# Polar decomposition, the nearest unitary matrix and the projected Wannier gauge

**Conventions.** Matrices are complex, $\dagger$ denotes the conjugate transpose, $\mathrm i$ is the imaginary unit, and inner products are antilinear in their first argument. The Frobenius norm is defined by $\|M\|_F^2=\operatorname{tr}(M^\dagger M)$, the sum of the squared lengths of the columns of $M$. An $m\times n$ matrix $Q$ with $m\ge n$ and $Q^\dagger Q=1$ is called an isometry. Its columns are orthonormal, and for $m=n$ it is unitary.

Two theorems may be used. First, a positive semidefinite matrix has a unique positive semidefinite square root. Second, an $m\times n$ matrix with $m\ge n$ has a singular value decomposition

$$A=U\Sigma V^\dagger=\sum_{i=1}^n\sigma_i\,u_iv_i^\dagger ,$$

where $U$ is an $m\times n$ isometry with columns $u_i$, $V$ is an $n\times n$ unitary matrix with columns $v_i$, and $\Sigma$ is diagonal with entries $\sigma_i\ge0$.

## Problem 1. The polar decomposition

(a) Show that an $m\times n$ matrix with $m\ge n$ can be written $A=WP$, with $W$ an isometry and $P$ positive semidefinite.

(b) Show that $P$ is unique, and that $W$ is unique if the columns of $A$ are linearly independent.

(c) Find both factors of $A=\begin{pmatrix}3&0\\4&5\end{pmatrix}$.

**Solution.** (a) Inserting $V^\dagger V=1$ into the singular value decomposition gives $A=(UV^\dagger)(V\Sigma V^\dagger)$. Define

$$W=UV^\dagger,\qquad P=V\Sigma V^\dagger . \tag{1}$$

Then $W^\dagger W=VU^\dagger UV^\dagger=1$, so $W$ is an isometry. The matrix $P$ is Hermitian with eigenvalues $\sigma_i\ge0$, and $P^2=V\Sigma^2V^\dagger=A^\dagger A$. Hence $P=(A^\dagger A)^{1/2}$.

(b) Let $A=W'P'$ be another such factorisation. Then $A^\dagger A=P'W'^\dagger W'P'=P'^2$, and uniqueness of the square root gives $P'=P$. If the columns of $A$ are independent, $Av_i=\sigma_iu_i$ cannot vanish, so all $\sigma_i$ are positive. Then $P$ is invertible, and

$$W'=W=A\,(A^\dagger A)^{-1/2}. \tag{2}$$

(c) The matrix $A^\dagger A=5\begin{pmatrix}5&4\\4&5\end{pmatrix}$ has the eigenvectors $(1,\pm1)^T/\sqrt2$ with eigenvalues $5(5\pm4)$. Thus $\sigma_1=3\sqrt5$ and $\sigma_2=\sqrt5$, and

$$P=\sqrt5\begin{pmatrix}2&1\\1&2\end{pmatrix},\qquad W=AP^{-1}=\frac1{\sqrt5}\begin{pmatrix}2&-1\\1&2\end{pmatrix}.$$

## Problem 2. The nearest isometry

(a) Prove that every $m\times n$ isometry $Q$ satisfies

$$\|A-Q\|_F^2=\sum_i(\sigma_i-1)^2+\sum_i\sigma_i\,\|(Q-W)v_i\|^2 . \tag{3}$$

(b) Find the minimum over $Q$ and decide when the minimiser is unique.

(c) For the matrix of Problem 1(c), compare the result with a direct minimisation over plane rotations.

**Solution.** (a) Since $\operatorname{tr}A^\dagger A=\sum_i\sigma_i^2$ and $\operatorname{tr}Q^\dagger Q=n$,

$$\|A-Q\|_F^2=\sum_i\sigma_i^2+n-2\operatorname{Re}\operatorname{tr}(Q^\dagger A).$$

Evaluating the trace in the basis $v_i$ gives

$$\operatorname{tr}(Q^\dagger A)=\sum_i\sigma_i\,(Qv_i)^\dagger u_i .$$

Both $Qv_i$ and $u_i=Wv_i$ are unit vectors, so

$$2\operatorname{Re}\,(Qv_i)^\dagger u_i=2-\|(Q-W)v_i\|^2 .$$

After substitution, the terms free of $Q$ add up to $\sum_i(\sigma_i^2+1-2\sigma_i)$, and the remaining terms form the second sum in (3).

(b) The second sum in (3) is non-negative and vanishes at $Q=W$. Therefore

$$\min_Q\|A-Q\|_F^2=\|A-W\|_F^2=\sum_{i=1}^n(\sigma_i-1)^2 . \tag{4}$$

For square $A$, this says that $W=UV^\dagger$ is a nearest unitary matrix.

Let $\sigma_*\ge0$ be a lower bound on the singular values. Because the $v_i$ form an orthonormal basis, $\sum_i\|(Q-W)v_i\|^2=\|Q-W\|_F^2$, and (3) gives

$$\|A-Q\|_F^2-\|A-W\|_F^2\ \ge\ \sigma_*\,\|Q-W\|_F^2 . \tag{5}$$

If all singular values are positive, $\sigma_*$ can be taken positive, and every $Q\ne W$ is strictly farther from $A$. If some $\sigma_l=0$, replacing $u_l$ by $-u_l$ leaves $A$ unchanged and produces a different minimiser. The minimiser is thus unique precisely when the columns of $A$ are independent.

(c) Equation (4) gives $(3\sqrt5-1)^2+(\sqrt5-1)^2=52-8\sqrt5$, which is 34.11. For a rotation,

$$Q=\begin{pmatrix}\cos\theta&-\sin\theta\\ \sin\theta&\cos\theta\end{pmatrix},\qquad \|A-Q\|_F^2=52-16\cos\theta-8\sin\theta .$$

This is smallest at $\cos\theta=2/\sqrt5$, $\sin\theta=1/\sqrt5$, where $Q=W$ and the value is again $52-8\sqrt5$.

## Problem 3. Löwdin orbitals

Let $\phi_1,\dots,\phi_n$ be linearly independent vectors of a Hilbert space, with overlap matrix $S_{ij}=\langle\phi_i|\phi_j\rangle$.

(a) Find the orthonormal set $\chi_1,\dots,\chi_n$ that minimises $d=\sum_j\|\chi_j-\phi_j\|^2$.

(b) For two normalised orbitals with real overlap $x$, where $0<x<1$, compare the minimum with the value of $d$ for Gram–Schmidt orthonormalisation. Evaluate both at $x$ = 0.5.

**Solution.** (a) Take any orthonormal set $\chi_j$, and choose an orthonormal basis of the finite-dimensional space spanned by the $\phi_j$ and $\chi_j$ together. Let the coordinates of the $\phi_j$ be the columns of $A$, and those of the $\chi_j$ the columns of $Q$. Then $Q$ is an isometry, $A^\dagger A=S$, and $d=\|A-Q\|_F^2$.

By (2) and (4), the unique minimiser in this space is $W=AS^{-1/2}$. Its columns represent the Löwdin orbitals

$$\chi_j^{\mathrm L}=\sum_l\phi_l\,(S^{-1/2})_{lj},\qquad d_{\mathrm L}=\sum_i\left(\sqrt{\lambda_i}-1\right)^2, \tag{6}$$

where $\lambda_i=\sigma_i^2$ are the eigenvalues of $S$. Neither expression depends on the competing set with which the argument began. The Löwdin orbitals are therefore the orthonormal set nearest to the original one in the whole Hilbert space.

(b) The eigenvalues of $S$ are $1\pm x$, with eigenvectors $(1,\pm1)^T/\sqrt2$. Hence

$$\chi_1^{\mathrm L}=c_+\phi_1+c_-\phi_2,\qquad \chi_2^{\mathrm L}=c_-\phi_1+c_+\phi_2,$$

$$c_\pm=\frac12\left(\frac1{\sqrt{1+x}}\pm\frac1{\sqrt{1-x}}\right).$$

With $y=\sqrt{1+x}+\sqrt{1-x}$, equation (6) gives $d_{\mathrm L}=4-2y$.

Gram–Schmidt orthonormalisation keeps $\chi_1=\phi_1$ and sets $\chi_2=(\phi_2-x\phi_1)/\sqrt{1-x^2}$. Since $\langle\chi_2|\phi_2\rangle=\sqrt{1-x^2}$ and $y^2=2+2\sqrt{1-x^2}$,

$$d_{\mathrm{GS}}=2-2\sqrt{1-x^2}=4-y^2,\qquad \frac{d_{\mathrm{GS}}}{d_{\mathrm L}}=1+\frac y2>1 .$$

The ratio tends to 2 as $x\to0$. At the given overlap, $d_{\mathrm L}$ = 0.136 and $d_{\mathrm{GS}}$ = 0.268.

## Problem 4. The projected Wannier gauge

A crystal has $N$ cells with lattice vectors $\mathbf R$ and periodic boundary conditions, which allow $N$ wave vectors $\mathbf k$ in the Brillouin zone. A group of $n$ bands, separated in energy from the others, has orthonormal Bloch states $\psi_{i\mathbf k}$ and projector $\Pi=\sum_i|\psi_{i\mathbf k}\rangle\langle\psi_{i\mathbf k}|$ at each $\mathbf k$. A gauge is a choice of unitary $n\times n$ matrices $Q(\mathbf k)$, and it defines the Wannier functions

$$w_{j\mathbf R}=\frac1{\sqrt N}\sum_{\mathbf k}e^{-\mathrm i\mathbf k\cdot\mathbf R}\,w_{j\mathbf k},\qquad w_{j\mathbf k}=\sum_i\psi_{i\mathbf k}\,Q_{ij}(\mathbf k).$$

Each cell carries $n$ trial orbitals $g_{j\mathbf R}$, the translates of $g_{j\mathbf 0}$, and all trial orbitals are orthonormal. Their Bloch sums and projection matrix are

$$g_{j\mathbf k}=\frac1{\sqrt N}\sum_{\mathbf R}e^{\mathrm i\mathbf k\cdot\mathbf R}\,g_{j\mathbf R},\qquad A_{ij}(\mathbf k)=\langle\psi_{i\mathbf k}|g_{j\mathbf k}\rangle .$$

Assume that $A(\mathbf k)$ is invertible at every $\mathbf k$.

(a) Find the gauge that minimises $D=\sum_j\|w_{j\mathbf 0}-g_{j\mathbf 0}\|^2$, and find the minimum.

(b) Show that the resulting functions do not depend on the basis chosen for the bands at each $\mathbf k$.

(c) Find their mean overlap with their own trial orbitals.

**Solution.** (a) States of different $\mathbf k$ are orthogonal. In any gauge the Wannier functions are therefore orthonormal:

$$\langle w_{i\mathbf R}|w_{j\mathbf R'}\rangle=\frac1N\sum_{\mathbf k}e^{\mathrm i\mathbf k\cdot(\mathbf R-\mathbf R')}(Q^\dagger Q)_{ij}=\delta_{ij}\,\delta_{\mathbf R\mathbf R'} .$$

The same orthogonality, with $g_{j\mathbf 0}=N^{-1/2}\sum_{\mathbf k}g_{j\mathbf k}$, gives

$$D=\frac1N\sum_{\mathbf k}\sum_j\|w_{j\mathbf k}-g_{j\mathbf k}\|^2 ,$$

so each $\mathbf k$ can be treated separately.

Split $g_{j\mathbf k}$ into $\Pi g_{j\mathbf k}=\sum_i\psi_{i\mathbf k}A_{ij}$ and the remainder $(1-\Pi)g_{j\mathbf k}$, which is orthogonal to the bands. The squared lengths of the remainders add up to $n-\|A\|_F^2$. By Pythagoras' theorem,

$$\sum_j\|w_{j\mathbf k}-g_{j\mathbf k}\|^2=\sum_i(1-\sigma_i^2)+\|A-Q\|_F^2 , \tag{7}$$

where $\sigma_i$ are the singular values of $A(\mathbf k)$. The first term does not depend on the gauge. By (4), the second is smallest for the polar factor $Q(\mathbf k)=W(\mathbf k)$, and this choice is called the projected gauge. Using $1-\sigma^2+(\sigma-1)^2=2(1-\sigma)$,

$$D_{\min}=\frac2N\sum_{\mathbf k}\sum_i\bigl[1-\sigma_i(\mathbf k)\bigr]. \tag{8}$$

(b) The matrix $S=A^\dagger A$ has the elements $S_{lj}=\langle g_{l\mathbf k}|\Pi|g_{j\mathbf k}\rangle$. Equation (2) then gives

$$w_{j\mathbf k}=\sum_l\Pi g_{l\mathbf k}\,(S^{-1/2})_{lj}.$$

By (6), these are the Löwdin orbitals of the projected trial states. The bands enter through $\Pi$, which is unchanged by any rephasing or unitary mixing of the $\psi_{i\mathbf k}$.

(c) In the projected gauge, $\langle g_{l\mathbf k}|w_{j\mathbf k}\rangle=(A^\dagger W)_{lj}=P_{lj}$. Since $\operatorname{tr}P=\sum_i\sigma_i$,

$$\frac1n\sum_j\langle g_{j\mathbf 0}|w_{j\mathbf 0}\rangle=\frac1{nN}\sum_{\mathbf k}\sum_i\sigma_i=1-\frac{D_{\min}}{2n}. \tag{9}$$

## Problem 5. A model of the valence bands of silicon

The diamond structure has face-centred cubic primitive vectors $\mathbf a_1,\mathbf a_2,\mathbf a_3$. Cell $\mathbf R$ contains an atom $\alpha$ at $\mathbf R$ and an atom $\beta$ at $\mathbf R-(\mathbf a_1+\mathbf a_2+\mathbf a_3)/4$. With $\mathbf a_0=\mathbf 0$, bond $(j,\mathbf R)$ joins the $\alpha$ atom of cell $\mathbf R$ to the $\beta$ atom of cell $\mathbf R+\mathbf a_j$, for $j=0,1,2,3$.

The model assigns to each bond two $sp^3$ hybrids, $|\alpha j\mathbf R\rangle$ and $|\beta j\mathbf R\rangle$, one on each of its atoms, and takes all hybrids to be orthonormal. The Hamiltonian has two assumed matrix elements: $-t_1$ between different hybrids of one atom, and $-t_2$ between the two hybrids of one bond. All other elements are zero. Take $t_1,t_2>0$ and $r=2t_1/t_2<1$. With one electron per hybrid and two spin states per band, the four lowest bands are the valence bands.

Find the eight bands, the gap and the valence band width.

**Solution.** Let $X$ exchange the two hybrids of each bond. It is Hermitian with $X^2=1$. Call states with $X=+1$ bonding and states with $X=-1$ antibonding; at each $\mathbf k$ there are four independent states of each kind.

On one atom, the sum of $|j\rangle\langle l|$ over pairs $j\ne l$ equals $4|s\rangle\langle s|-1$, where $|s\rangle$ is half the sum of the four hybrids. Forming Bloch sums as in Problem 4 gives

$$H(\mathbf k)=t_1-4t_1\bigl(|s_\alpha\rangle\langle s_\alpha|+|s_\beta\rangle\langle s_\beta|\bigr)-t_2X,$$

$$|s_\alpha\rangle=\frac12\sum_j|\alpha j\mathbf k\rangle,\qquad |s_\beta\rangle=\frac12\sum_je^{\mathrm i\mathbf k\cdot\mathbf a_j}|\beta j\mathbf k\rangle .$$

Define $f$ and $\varphi$ by

$$\langle s_\alpha|X|s_\beta\rangle=\frac14\sum_{j=0}^3e^{\mathrm i\mathbf k\cdot\mathbf a_j}=f\,e^{\mathrm i\varphi},\qquad 0\le f\le1, \tag{10}$$

with $\varphi$ arbitrary where $f=0$. The orthonormal combinations $s_\pm=(s_\alpha\pm e^{-\mathrm i\varphi}s_\beta)/\sqrt2$ span the same plane as $s_\alpha$ and $s_\beta$. They satisfy $\langle s_+|X|s_-\rangle=0$ and $\langle s_\pm|X|s_\pm\rangle=\eta$, where $\eta=\pm f$.

For $f<1$, normalise the bonding and antibonding parts of each combination:

$$b_\pm=\frac{(1+X)s_\pm}{\sqrt{2(1+\eta)}},\qquad \bar b_\pm=\frac{(1-X)s_\pm}{\sqrt{2(1-\eta)}} .$$

These four vectors are orthonormal, and

$$s_\pm=\sqrt{\frac{1+\eta}2}\;b_\pm+\sqrt{\frac{1-\eta}2}\;\bar b_\pm .$$

At $f=1$, that is at $\mathbf k=\mathbf 0$, this expansion holds with $b_+=s_+$ and $\bar b_-=s_-$. There $b_-$ and $\bar b_+$ are chosen as any bonding and antibonding unit vectors orthogonal to these two.

Two further orthonormal bonding states $p_1,p_2$ and two antibonding states are orthogonal to all four vectors, hence to $s_\pm$. They form flat bands at $t_1-t_2$ and $t_1+t_2$ respectively.

In each pair $(b_\pm,\bar b_\pm)$, with Pauli matrices $\tau_x$ and $\tau_z$, one has $X=\tau_z$ and $|s_\pm\rangle\langle s_\pm|=\frac12(1+\eta\tau_z+\sqrt{1-\eta^2}\,\tau_x)$. The Hamiltonian block is therefore

$$H_\eta=-t_1-t_2\left[(1+r\eta)\,\tau_z+r\sqrt{1-\eta^2}\,\tau_x\right]. \tag{11}$$

Its eigenvalues are $-t_1-t_2\rho$ and $-t_1+t_2\rho$, where

$$\rho(\eta)=\sqrt{1+r^2+2r\eta},\qquad 1-r\le\rho\le1+r .$$

The lower eigenvalues lie between $-3t_1-t_2$ and $t_1-t_2$, and the upper ones between $t_2-3t_1$ and $t_1+t_2$. All four limits are reached at $\mathbf k=\mathbf 0$. The valence bands are thus the two lower branches and the two flat bonding bands. Their total width is $4t_1$, and they lie below a direct gap

$$E_g=2t_2-4t_1=2t_2(1-r)>0 . \tag{12}$$

## Problem 6. Projection onto bond orbitals

In the model of Problem 5, take the bond orbitals $g_{j\mathbf R}=(|\alpha j\mathbf R\rangle+|\beta j\mathbf R\rangle)/\sqrt2$ as trial orbitals.

(a) Find the singular values of $A(\mathbf k)$ and the states $w_{j\mathbf k}$ of the projected gauge.

(b) Prove that $A(\mathbf k)$ is invertible throughout the Brillouin zone.

**Solution.** (a) Define $\vartheta$ by $\cos\vartheta=(1+r\eta)/\rho$ and $\sin\vartheta=r\sqrt{1-\eta^2}/\rho$, with $0\le\vartheta\le\pi$. The bracket in (11) becomes $\rho(\tau_z\cos\vartheta+\tau_x\sin\vartheta)$, so the lower eigenvector of each block is

$$\psi_\pm=\cos\frac\vartheta2\;b_\pm+\sin\frac\vartheta2\;\bar b_\pm .$$

By Problem 4(b), any orthonormal valence basis may be used; choose $(\psi_+,\psi_-,p_1,p_2)$. Write $e_i$ for the members of the bonding basis $(b_+,b_-,p_1,p_2)$. The $g_{j\mathbf k}$ form another orthonormal basis of the bonding space, so $V_{ji}=\langle g_{j\mathbf k}|e_i\rangle$ is unitary.

The bonding part of the $i$th valence state is a multiple $\sigma_ie_i$ of the $i$th bonding vector. Hence $A_{ij}=\sigma_i\langle e_i|g_{j\mathbf k}\rangle$, or $A=\Sigma V^\dagger$. This is a singular value decomposition with $U=1$ and singular values $\sigma_+,\sigma_-,1,1$, where

$$\sigma_\pm=\cos\frac\vartheta2=\left[\frac12\left(1+\frac{1\pm rf}{\sqrt{1+r^2\pm2rf}}\right)\right]^{1/2}. \tag{13}$$

By (1), the polar factor is $W=V^\dagger$. Using $g_{j\mathbf k}=\sum_ie_i\langle e_i|g_{j\mathbf k}\rangle$, the states of the projected gauge are

$$w_{j\mathbf k}=g_{j\mathbf k}+\sum_\pm(\psi_\pm-b_\pm)\,\langle b_\pm|g_{j\mathbf k}\rangle . \tag{14}$$

(b) Since $1+r\eta\ge1-r>0$, the cosine of $\vartheta$ is positive. Moreover,

$$\cos^2\vartheta-(1-r^2)=\frac{(1+r\eta)^2-(1-r^2)\rho^2}{\rho^2}=\frac{r^2(\eta+r)^2}{\rho^2}\ge0 .$$

Thus $\cos\vartheta\ge\sqrt{1-r^2}$, with equality at $\eta=-r$, and all singular values obey

$$\sigma_i\ \ge\ \sigma_*=\left[\frac{1+\sqrt{1-r^2}}2\right]^{1/2}>\frac1{\sqrt2}. \tag{15}$$

For $0<r<1$, the matrix $A(\mathbf k)$ is therefore invertible at every $\mathbf k$, and the nearest gauge is unique.

## Problem 7. The valence Wannier functions of the silicon model

Assume $t_1$ = 3 eV, and fix $t_2$ by equating the model's gap (12) to the compiled direct gap of silicon, 3.35 eV (Tiago 2004). Take a crystal that is periodic over four cells along each primitive vector, so that $N=4^3$. The results rest on the assumed $t_1$ and are those of the model.

(a) Find $t_2$, $r$ and $\sigma_*$.

(b) Compute $D_{\min}$ and its two parts according to (7).

(c) Find the mean overlap of the Wannier functions with their bond orbitals and their mean antibonding weight. Bound $D$ for any other gauge.

**Solution.** (a) Equation (12) gives $t_2=E_g/2+2t_1$ = 7.675 eV, so $r$ = 0.782, which satisfies $r<1$. The valence band width is 12 eV, and (15) gives $\sigma_*$ = 0.901.

(b) The allowed wave vectors have $\mathbf k\cdot\mathbf a_l=\pi n_l/2$ with $n_l=0,1,2,3$. By (10),

$$16f^2=\left|1+\mathrm i^{n_1}+\mathrm i^{n_2}+\mathrm i^{n_3}\right|^2 .$$

This is the squared end-to-end distance of a four-step walk on a square lattice with its first step fixed. Each step changes the sum and the difference of the coordinates independently by $\pm1$. With the first step free, the number of walks ending at $(\mu,\nu)$ is therefore

$$\binom4{(4+\mu+\nu)/2}\binom4{(4+\mu-\nu)/2}.$$

The end points $(4,0)$, $(3,1)$, $(2,2)$, $(2,0)$, $(1,1)$ and $(0,0)$ represent 4, 8, 4, 4, 4 and 1 points related by the symmetry of the square. Multiplying by these numbers, and dividing by 4 to fix the first step, gives the counts below. The singular values follow from (13).

| $16f^2$ | Number of $\mathbf k$ | $\sigma_+$ | $\sigma_-$ | $2(2-\sigma_+-\sigma_-)$ |
|---|---|---|---|---|
| 16 | 1 | 1 | 1 | 0 |
| 10 | 8 | 0.9897 | 0.9010 | 0.2186 |
| 8 | 6 | 0.9854 | 0.9025 | 0.2242 |
| 4 | 16 | 0.9745 | 0.9135 | 0.2241 |
| 2 | 24 | 0.9664 | 0.9229 | 0.2216 |
| 0 | 9 | 0.9455 | 0.9455 | 0.2181 |

The flat bands have $\sigma_i=1$ and contribute nothing to (8). The weighted mean of the last column is thus $D_{\min}$ = 0.2181, for the four Wannier functions of one cell together. According to (7), it is the sum of

$$D_{\mathrm{out}}=\frac1N\sum_{\mathbf k}\sum_\pm(1-\sigma_\pm^2),\qquad D_{\mathrm{in}}=\frac1N\sum_{\mathbf k}\sum_\pm(\sigma_\pm-1)^2 .$$

The larger part, $D_{\mathrm{out}}$ = 0.2105, is the weight of the four bond orbitals outside the valence bands and is the same in every gauge. The smaller part, $D_{\mathrm{in}}$ = 0.0077, is the mean over $\mathbf k$ of the squared Frobenius distance from $A(\mathbf k)$ to its nearest unitary matrix.

Both singular values stay close to 1 throughout the zone, which is why $D_{\mathrm{in}}$, quadratic in $1-\sigma_\pm$, is so much smaller than $D_{\mathrm{out}}$. The curves show (13) as a function of $f$ at $r$ = 0.782, and the points mark the wave vectors of the table. While $\sigma_+$ rises steadily, $\sigma_-$ falls to the bound $\sigma_*$ = 0.901 at $f=r$ and then returns to 1 at $f=1$, the zone centre.

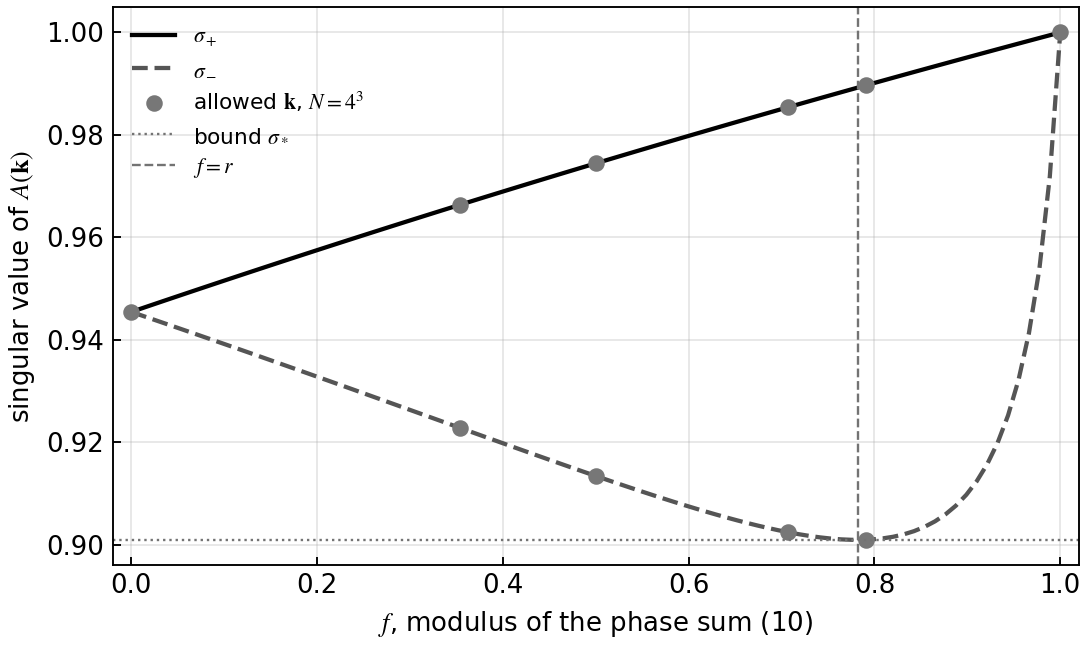

(c) Equation (9) with $n=4$ gives a mean overlap $1-D_{\min}/8$ = 0.9727.

By (14), the antibonding part of $w_{j\mathbf k}$ is $\sum_\pm\sin(\vartheta/2)\,\bar b_\pm\langle b_\pm|g_{j\mathbf k}\rangle$. Since $\sum_j|\langle b_\pm|g_{j\mathbf k}\rangle|^2=1$, its squared length summed over $j$ is $\sum_\pm(1-\sigma_\pm^2)$. The mean antibonding weight of a Wannier function is therefore $D_{\mathrm{out}}/4$, or 5.26 per cent.

For any other gauge, (5) and (7) give

$$D\ \ge\ D_{\min}+\frac{\sigma_*}N\sum_{\mathbf k}\|Q(\mathbf k)-W(\mathbf k)\|_F^2 .$$

Because $\sigma_*$ is positive, the projected gauge yields the unique set of valence Wannier functions of this silicon model that lies nearest to the bond orbitals, at a mean squared distance of 0.0545 per function.